\section*{Trap density from the photon-energy dependence of the threshold shift}

\subsection*{Model and readings}

An n-channel indium zinc oxide transistor is treated as a model, before and after oxygen annealing. Light of photon energy $E$ can empty all filled states within $E$ of the conduction band edge $E_c$. The freed electrons are swept out, the emptied states stay empty while the threshold is read, and no other charge changes. Each reading starts from the same dark filling.

Let $D(E_c-\varepsilon)$ be the number of initially filled states per area and energy at depth $\varepsilon$, counted as a sheet at the interface between gate insulator and film. Let $q>0$ be the elementary charge, $C_i$ the insulator capacitance per area, and $V(E,t)=|\Delta V_T|$ the size of the threshold shift after illumination for a time $t$.

The insulator has a thickness of 100 nm and an assumed relative permittivity of 4, which give $C_i$ as permittivity over thickness. The film is 30 nm thick. The made-up readings are:

\begin{center}
\begin{tabular}{lccc}
State & $E$ (eV) & $V$ at 60 s (V) & $V$ at 120 s (V)\\ \hline
Before annealing & 2.0 & 1.000 & 1.500\\
Before annealing & 2.2 & 1.800 & 2.520\\
After annealing & 2.0 & 0.160 & 0.288\\
After annealing & 2.2 & 0.720 & 1.008
\end{tabular}
\end{center}

\subsection*{Wrong attempt}

\textbf{This attempt is wrong.} After the dwell time $t_d$ of 60 s, the light has emptied every state within its reach. The density between the depths $E_1$ and $E_2$, the two photon energies of the table, is therefore
\begin{equation}
D_{\mathrm{wrong}}=\frac{C_i}{q}\,\frac{V(E_2,t_d)-V(E_1,t_d)}{E_2-E_1}.
\end{equation}
This gives 8.84 × 10¹¹ cm$^{-2}$\,eV$^{-1}$ before annealing and 6.19 × 10¹¹ cm$^{-2}$\,eV$^{-1}$ after it. Annealing appears to lower the density by 30\,\%.

\subsection*{Symptom}

The same formula with the readings at $2t_d$ gives 1.13 × 10¹² and 7.96 × 10¹¹ cm$^{-2}$\,eV$^{-1}$. The density of states filled in the dark cannot depend on how long the light is later left on, so at least one set of densities is wrong.

The ratio of the two densities hides the fault: it is 0.700 at $t_d$ and 0.706 at $2t_d$. A steady ratio does not prove steady shifts.

\subsection*{Faulty line}

The faulty line is ``the light has emptied every state within its reach''. It puts $V(E,t_d)$ in place of the steady value $V_\infty(E)$ before the difference is taken.

\subsection*{Mended derivation}

Each electron removed leaves a charge $+q$ at the interface. To restore the same field in the film, the gate must carry an equal charge of opposite sign, which lowers the threshold by $q/C_i$ per electron and unit area. Once all states within reach are empty,
\begin{equation}
V_\infty(E)=\frac{q}{C_i}\int_0^E D(E_c-\varepsilon)\,d\varepsilon .
\end{equation}
Differentiation at the upper limit gives
\begin{equation}
D(E_c-E)=\frac{C_i}{q}\,\frac{dV_\infty}{dE},
\end{equation}
with $E$ in joules and $D$ per area and joule. A difference quotient of $V_\infty$ gives the mean of $D$ between the two depths. If the states are spread uniformly through a film of thickness $t_{\mathrm f}$ and their charge is counted at the interface, the density per volume and energy is $D/t_{\mathrm f}$.

The steady value follows from the two dwell times if all filled states within reach empty at one rate $1/\tau(E)$, which is an assumption of the model. The number still filled then decays exponentially, so
\begin{equation}
V(E,t)=V_\infty(E)\left(1-e^{-t/\tau(E)}\right).
\end{equation}
With $x=e^{-t_d/\tau}$, the readings are $V_a=V_\infty(1-x)$ at $t_d$ and $V_b=V_\infty(1-x^2)$ at $2t_d$. Hence $x=V_b/V_a-1$ and
\begin{equation}
V_\infty=\frac{V_a}{1-x}=\frac{V_a^2}{2V_a-V_b}.
\end{equation}
The steady shifts at the lower and higher photon energy are 2 V and 3 V before annealing, and 0.800 V and 1.20 V after it.

\subsection*{Size of the error}

\begin{center}
\begin{tabular}{lcc}
Quantity & Before & After\\ \hline
Wrong $D$ (cm$^{-2}$\,eV$^{-1}$) & 8.84 × 10¹¹ & 6.19 × 10¹¹\\
Mended $D$ (cm$^{-2}$\,eV$^{-1}$) & 1.11 × 10¹² & 4.42 × 10¹¹\\
Mended $D/t_{\mathrm f}$ (cm$^{-3}$\,eV$^{-1}$) & 3.68 × 10¹⁷ & 1.47 × 10¹⁷
\end{tabular}
\end{center}

The wrong density is 20\,\% too low before annealing and 40\,\% too high after it. The mended densities show a reduction by 60\,\%.

The opposite signs follow from the completed fractions $f_j=1-e^{-t_d/\tau(E_j)}$. With $V_j=V_\infty(E_j)$,
\begin{equation}
\frac{D_{\mathrm{wrong}}}{D}=f_2+(f_2-f_1)\,\frac{V_1}{V_2-V_1}.
\end{equation}
The first term lowers the result because emptying is incomplete. The second raises it when the higher photon energy empties states faster. After annealing, $f_1$ is 0.200 and $f_2$ is 0.600, and the second term wins. Doubling the dwell time then moves the density farther from the mended value.

The plot below shows this ratio against the dwell time $t$ used in place of $t_d$, with the steady shifts and emptying rates held at the values found from the readings. At 60 s the ratio lies below 1 before annealing and above 1 after it. The curve after annealing climbs further before it falls back towards 1, while the curve before annealing overshoots only slightly.

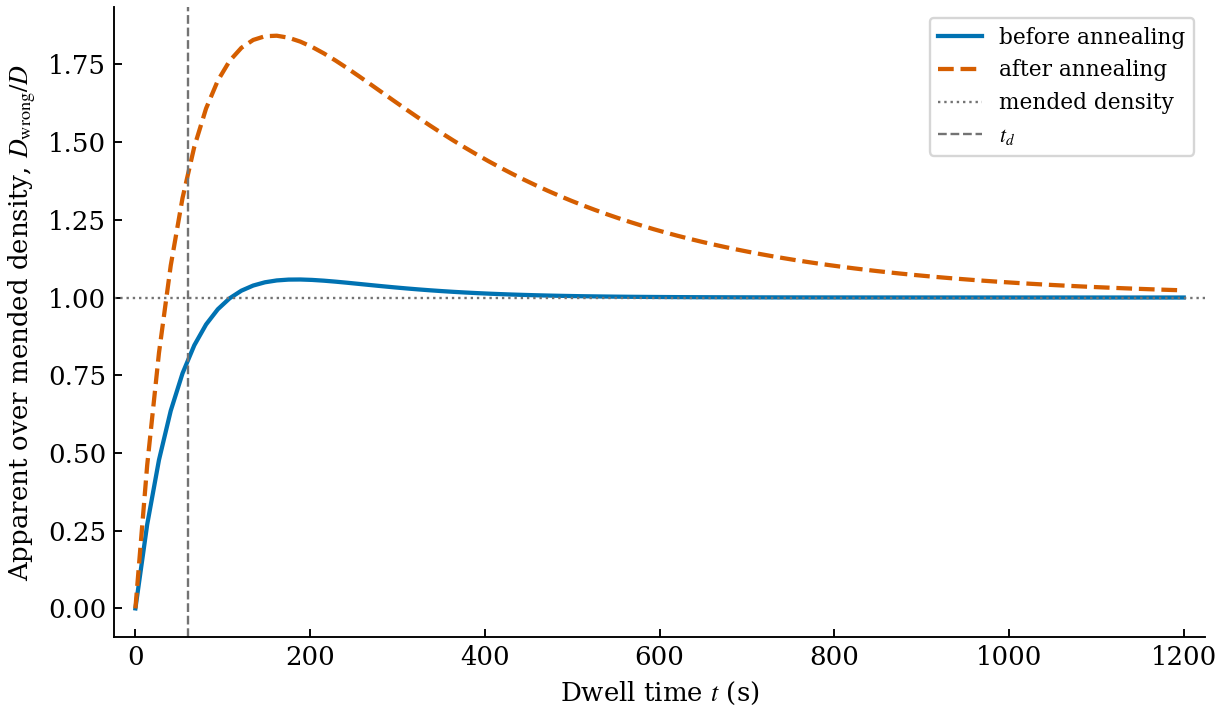

For direct readings, let the unfinished fraction at both energies be at most $r$. For $V_2>V_1$, the relative error of $D$ is at most $rV_2/(V_2-V_1)$ in size. With $r$ set to 0.01, the slowest of the four readings needs 1240 s of light, and the bound after annealing is 3\,\%.